# Combined lifetime projection and maximum gate voltage

**Student:** I have breakdown times from small, hot, overstressed capacitors. You want a voltage limit for a large gate at a tiny failure fraction. What entitles you to multiply four correction factors?

**Lecturer:** Three premises, for one breakdown mode in one oxide under constant voltage and temperature.

1. Capacitors of area $A_t$, stressed at voltage $V_s$ and absolute temperature $T_s$, follow a Weibull law with slope $\beta$. The failed fraction at time $t$ is
$$F=1-\exp\left[-\left(\frac{t}{t_{63}}\right)^{\beta}\right],$$
so $t_{63}$ is the time at which $F=1-1/e$.
2. Non-overlapping parts of the oxide fail independently, equal areas follow the same law, and a gate fails when its first part fails.
3. From stress to use conditions $\beta$ is constant, and so are
$$n=-\frac{\partial\ln t_{63}}{\partial\ln V},\qquad E_a=k\,\frac{\partial\ln t_{63}}{\partial(1/T)}.$$

Here $V$ is the magnitude of the gate voltage, $k$ is Boltzmann's constant, and $n$, $E_a$ and $\beta$ are positive. The product has gate area $A_p$ and runs at $V_u$ and $T_u$.

## Area

**Student:** Start with area. My product is not a whole number of test capacitors.

**Lecturer:** It need not be. Let $S_A(t)$ be the probability that area $A$ survives to $t$. Independence gives $S_{A+B}=S_AS_B$, so $g(A)=-\ln S_A$ satisfies $g(A+B)=g(A)+g(B)$. Since $g\ge 0$, it cannot decrease with area, and a monotone additive function is proportional to its argument. Hence $g(A_p)=(A_p/A_t)\,g(A_t)$, or
$$-\ln(1-F)=\frac{A_p}{A_t}\left(\frac{t}{t_{63}}\right)^{\beta}.$$
Solving for the time at which a fraction $F$ of the products has failed, still at $V_s$ and $T_s$, gives
$$t(F)=t_{63}\left(\frac{A_t}{A_p}\right)^{1/\beta}\left[-\ln(1-F)\right]^{1/\beta}.\tag{1}$$

## Voltage and temperature

**Student:** And the acceleration factors?

**Lecturer:** Integrate the two constant sensitivities. At fixed temperature,
$$\ln\frac{t_{63}(V_u)}{t_{63}(V_s)}=-\int_{V_s}^{V_u}\frac{n}{V}\,dV=n\ln\frac{V_s}{V_u}.$$
At fixed voltage, $d(1/T)=-dT/T^2$, so
$$\ln\frac{t_{63}(T_u)}{t_{63}(T_s)}=-\int_{T_s}^{T_u}\frac{E_a}{kT^2}\,dT=\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_s}\right).$$
Because $n$ does not depend on $T$ and $E_a$ does not depend on $V$, the two logarithms add, whichever variable changes first.

**Student:** But you accelerated $t_{63}$. I care about the early failures.

**Lecturer:** That is where the constant slope enters. Suppose the slopes were $\beta_s$ at stress and $\beta_u$ at use. For equal areas, the ratio of use time to stress time at fraction $F$ would be the ratio of the $t_{63}$ values multiplied by
$$\left[-\ln(1-F)\right]^{1/\beta_u-1/\beta_s}.$$
With $\beta_u=\beta_s$ this factor is 1, and every failure fraction is accelerated equally. The area factor in (1) is then also the same at stress and at use. Replacing $t_{63}$ in (1) by its value at use conditions gives
$$t(F)=t_{63}\left(\frac{A_t}{A_p}\right)^{1/\beta}\left[-\ln(1-F)\right]^{1/\beta}\left(\frac{V_s}{V_u}\right)^{n}\exp\left[\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right].\tag{2}$$
The $t_{63}$ in (2) is the test value, for $A_t$, $V_s$ and $T_s$.

## Maximum voltage

**Student:** Now turn it into a limit. Could two different voltages give the same lifetime?

**Lecturer:** No. Since $n>0$, the right side of (2) falls strictly as $V_u$ rises. Require that the failed fraction not exceed $F$ before time $t_r$. Setting $t(F)=t_r$ and solving for $V_u$ gives
$$V_{\max}=V_s\left\{\frac{t_{63}}{t_r}\left[\frac{A_t}{A_p}\bigl(-\ln(1-F)\bigr)\right]^{1/\beta}\exp\left[\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right]\right\}^{1/n}.\tag{3}$$
Every $V_u\le V_{\max}$ meets the requirement.

## Errors

**Student:** My fitted parameters have errors. Must I differentiate (3) for each one?

**Lecturer:** One argument covers them all. Let $d\ln t$ be the change of the projected lifetime (2) caused by parameter changes at fixed $V_u=V_{\max}$. A voltage change adds $-n\,d\ln V_{\max}$. The requirement $t_r$ stays fixed, so the sum is zero:
$$0=d\ln t-n\,d\ln V_{\max}\quad\Rightarrow\quad d\ln V_{\max}=\frac{d\ln t}{n}.\tag{4}$$

**Student:** What if the error is in $n$ itself?

**Lecturer:** Then (2) gives $d\ln t=\ln(V_s/V_{\max})\,dn$, and (4) gives $d\ln V_{\max}=\ln(V_s/V_{\max})\,dn/n$. Differentiating (3) directly gives the same expression. Changing the requirement is a different operation: by (3), a longer $t_r$ lowers the limit, with $d\ln V_{\max}=-d\ln t_r/n$.

**Student:** And the Weibull slope?

**Lecturer:** Hold $t_{63}$ and the other parameters fixed. The slope enters the logarithm of (2) through
$$\frac1\beta\ln\left[\frac{A_t}{A_p}\bigl(-\ln(1-F)\bigr)\right].$$
Its derivative with respect to $\beta$ brings a factor $-1/\beta^2$, and that minus sign inverts the argument of the logarithm:
$$d\ln t=\ln\left[\frac{A_p}{A_t\,(-\ln(1-F))}\right]\frac{d\beta}{\beta^2}.$$
For small $F$, use
$$-\ln(1-F)=\int_0^F\frac{dx}{1-x},$$
which lies between $F$ and $F/(1-F)$. Its ratio to $F$ therefore tends to 1 as $F\to0$, and
$$d\ln t\simeq\ln\left(\frac{A_p}{A_tF}\right)\frac{d\beta}{\beta^2}.\tag{5}$$

**Student:** So an overestimated slope makes me optimistic?

**Lecturer:** Yes, when $A_p>A_tF$: the logarithm in (5) is then positive, and an overestimated $\beta$ lengthens the projected life. By (4) it also raises the calculated voltage limit.

## A SiC power MOSFET gate

**Student:** Put numbers in: a SiC power MOSFET gate at 175 °C and 1 ppm.

**Lecturer:** The failure fraction is $F=10^{-6}$, and the use temperature is 448.15 K. We require 6 × 10⁸ s under constant gate bias. The remaining inputs are assumed parameters of a model gate oxide:

| Assumed parameter | Value |
|---|---|
| Test area $A_t$ | 10⁻⁴ cm² |
| Product gate area $A_p$ | 0.1 cm² |
| Stress voltage $V_s$ | 45 V |
| Stress temperature $T_s$ | 225 °C |
| $t_{63}$ of the test capacitors | 2 × 10⁴ s |
| Weibull slope $\beta$ | 4 |
| Voltage exponent $n$ | 30 |
| Activation energy $E_a$ | 0.6 eV |

The factors in (2) are 0.178 for area, 0.0316 for failure fraction and 4.76 for temperature. With the gate still at $V_s$, they give a projected life of 535 s.

**Student:** That is far short of the requirement.

**Lecturer:** So voltage must supply the missing factor, $t_r/t(F)=$ 1.12 × 10⁶. Its $n$th root is $V_s/V_{\max}=$ 1.591, and (3) gives

**$V_{\max}=$ 28.28 V.**

Time to breakdown is plotted against gate voltage for the test capacitors ($t_{63}$ at $A_t$ and 225 °C) and for the product ($t(F)$ at $A_p$, 175 °C and $F=$ 10⁻⁶), with $\beta=$ 4, $n=$ 30 and $E_a=$ 0.6 eV. The product curve lies below the test curve by the same factor at every voltage. It meets the required time $t_r$ at $V_{\max}$, and every lower voltage leaves a longer life than required.

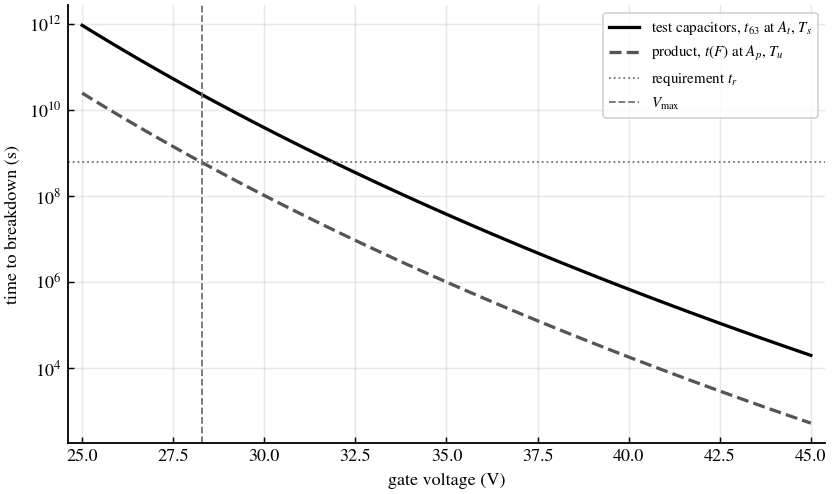

**Student:** Suppose the slope is really lower by an assumed 0.4, with $t_{63}$ unchanged.

**Lecturer:** Equation (5) gives a decrease of 0.518 in $\ln t$. By (4), $\ln V_{\max}$ decreases by 0.0173, which is 0.488 V to first order. Inserting the lower slope in (3) gives $V_{\max}=$ 27.75 V, a drop of 0.538 V. The full drop is larger than the linear estimate, so for this finite slope change the limit should be recalculated from (3).